# Finding a faulty copper plating cell and the size of its effect

In a back-end excursion, some lots fail inspection after copper plating. From the routing record we infer which plating cell is involved, the probability that it spoils a lot, and the background defect probability.

## Data

All data are made up for this exercise. Each of $N$ = 80 lots passed through one of $K=4$ cells and was labelled good or bad at inspection. A cell processed $m$ lots, of which $x$ were labelled bad. In total, $b$ = 18 lots were labelled bad.

| Cell | Lots $m$ | Bad lots $x$ |
|---|---|---|
| A | 22 | 2 |
| B | 18 | 3 |
| C | 20 | 11 |
| D | 20 | 2 |

A separate calibration gives the probability that a defective lot is labelled good, $\varepsilon$ = 0.10 ± 0.03, and the probability that a sound lot is labelled bad, $\varphi$ = 0.02 ± 0.01. Each ± denotes one standard error.

## Step 1: identify the cell

The null hypothesis is random routing: with $m$ and $b$ fixed, each of the $\binom Nm$ sets of $m$ lots is equally likely to be the cell's share, whatever the labels. A set with $j$ bad lots is formed by choosing $j$ of the $b$ bad lots and $m-j$ of the $N-b$ good ones. The cell's bad count $X$ is therefore hypergeometric, and the chance that it saw at least $x$ bad lots is

$$
P=\Pr(X\ge x)=\sum_{j=x}^{\min(b,m)}\frac{\binom bj\binom{N-b}{m-j}}{\binom Nm}.
$$

A binomial coefficient is zero when its lower index is negative or exceeds its upper index. Each of the cell's lots is bad with probability $b/N$, so the expected count is $mb/N$.

| Cell | Expected count | $P$ |
|---|---|---|
| A | 4.95 | 0.99 |
| B | 4.05 | 0.84 |
| C | 4.50 | 2.0 × 10⁻⁴ |
| D | 4.50 | 0.98 |

Under the null hypothesis, the event $P\le u$ is an upper tail of $X$ with probability at most $u$. By the union bound, flagging cells with $P\le\alpha/K$ keeps the chance of any false flag at or below $\alpha$. We choose $\alpha$ = 0.05, which gives a threshold of 0.0125. Cell C is flagged, and the other three are not.

Cell C lies far below the threshold in the plot of $P$ against the bad count, while A, B and D sit near $P=1$, with A and D almost coinciding. The steps give $\Pr(X\ge x)$ at each whole number $x$ for a cell with $m$ = 20 lots, holding $N$ = 80 and $b$ = 18 fixed. They first drop below the threshold at 9 bad lots, and C has 11.

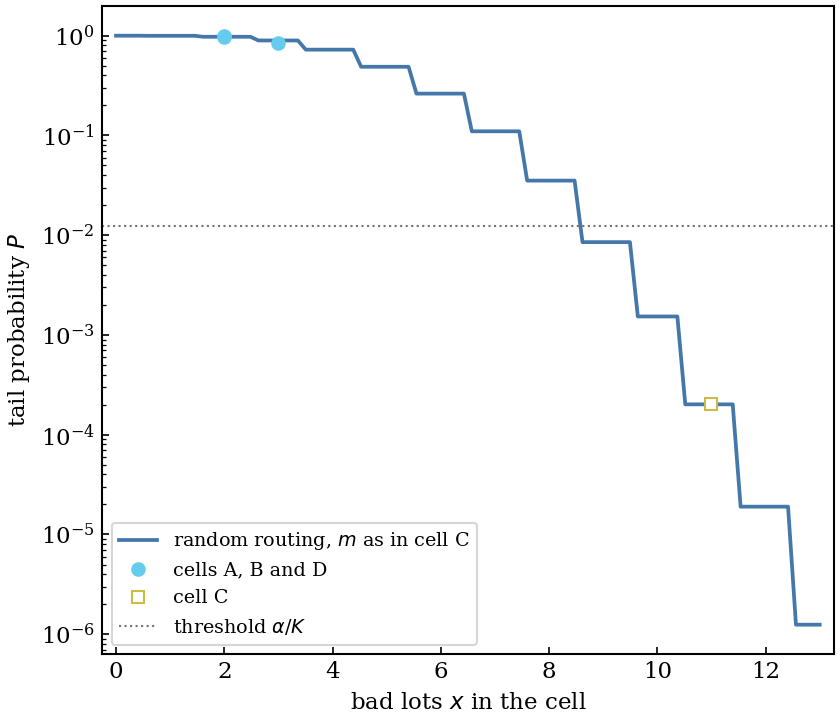

A single wrong label changes the pair $(x,b)$ for cell C to $(x\pm1,b\pm1)$, with equal signs, if the lot ran in C, and to $(x,b\pm1)$ otherwise. The largest $P$ among these four cases is 7.9 × 10⁻⁴, so the flag survives any one relabelling.

## Step 2: infer the parameters

From here on we take C as the faulty cell, and all estimates and errors are conditional on that choice. The model has three premises:

- Lots are independent, and a background cause makes a lot defective with probability $p_0$, the same in all cells.
- Cell C independently spoils a lot with probability $q$, so its lots are defective with probability $p_1=p_0+q(1-p_0)$.
- Labelling errors are independent between lots, with the same $\varepsilon$ and $\varphi$ in all cells and $s=1-\varepsilon-\varphi>0$.

A lot with defect probability $p_i$ is then labelled bad with probability

$$
r_i=(1-\varepsilon)p_i+\varphi(1-p_i)=\varphi+sp_i .
$$

The bad counts inside and outside C are independent binomial variables, with $m$ and $N-m$ trials and probabilities $r_1$ and $r_0$. For $q=0$ these probabilities are equal and cancel on conditioning on $b$, leaving

$$
\Pr(X=j\mid b)=\frac{\binom mj\binom{N-m}{b-j}}{\binom Nb}=\frac{\binom bj\binom{N-b}{m-j}}{\binom Nm}.
$$

Step 1 thus tests $q=0$ without requiring $p_0$, $\varepsilon$ or $\varphi$.

The binomial likelihoods peak at $\hat r_1=x/m$ = 0.550 and $\hat r_0=(b-x)/(N-m)$ = 0.117. Define $d=1-\varepsilon-r_0$, which equals $s(1-p_0)$. Since $r_1-r_0=sq(1-p_0)$, the model inverts to

$$
q=\frac{r_1-r_0}{d},\qquad p_0=\frac{r_0-\varphi}{s}.
$$

Inserting the data gives $\hat q$ = 0.55 and $\hat p_0$ = 0.11. Both lie between 0 and 1, so they are the maximum-likelihood estimates at the calibrated $\varepsilon$ and $\varphi$.

## Step 3: carry the errors through

The binomial variances of the two fractions are

$$
\sigma_1^2=\frac{r_1(1-r_1)}{m},\qquad \sigma_0^2=\frac{r_0(1-r_0)}{N-m}.
$$

Evaluated at the estimates, they give $\sigma_1$ = 0.11 and $\sigma_0$ = 0.041. Differentiating the inversion formulas gives, to first order,

$$
\delta q=\frac{\delta r_1-(1-q)\,\delta r_0+q\,\delta\varepsilon}{d},\qquad
\delta p_0=\frac{\delta r_0-(1-p_0)\,\delta\varphi+p_0\,\delta\varepsilon}{s}.
$$

An error in $\varphi$ therefore shifts $\hat p_0$ but leaves $\hat q$ unchanged. We take the two calibration errors as independent of each other and of the counts, so the variances add:

$$
\sigma_q^2=\frac{\sigma_1^2+(1-q)^2\sigma_0^2+q^2\sigma_\varepsilon^2}{d^2},\qquad
\sigma_{p_0}^2=\frac{\sigma_0^2+(1-p_0)^2\sigma_\varphi^2+p_0^2\sigma_\varepsilon^2}{s^2}.
$$

| Source of error | Contribution to $\sigma_q$, added in quadrature |
|---|---|
| Count in cell C | 0.142 |
| Count in the other cells | 0.024 |
| Calibration of $\varepsilon$ | 0.021 |

Within the model, cell C spoils a lot with probability $q$ = 0.55 ± 0.15, on a background of $p_0$ = 0.11 ± 0.05. The count in C supplies 95 percent of the variance of $\hat q$, so removing the other two errors altogether would still leave $\sigma_q$ = 0.142, compared with 0.146.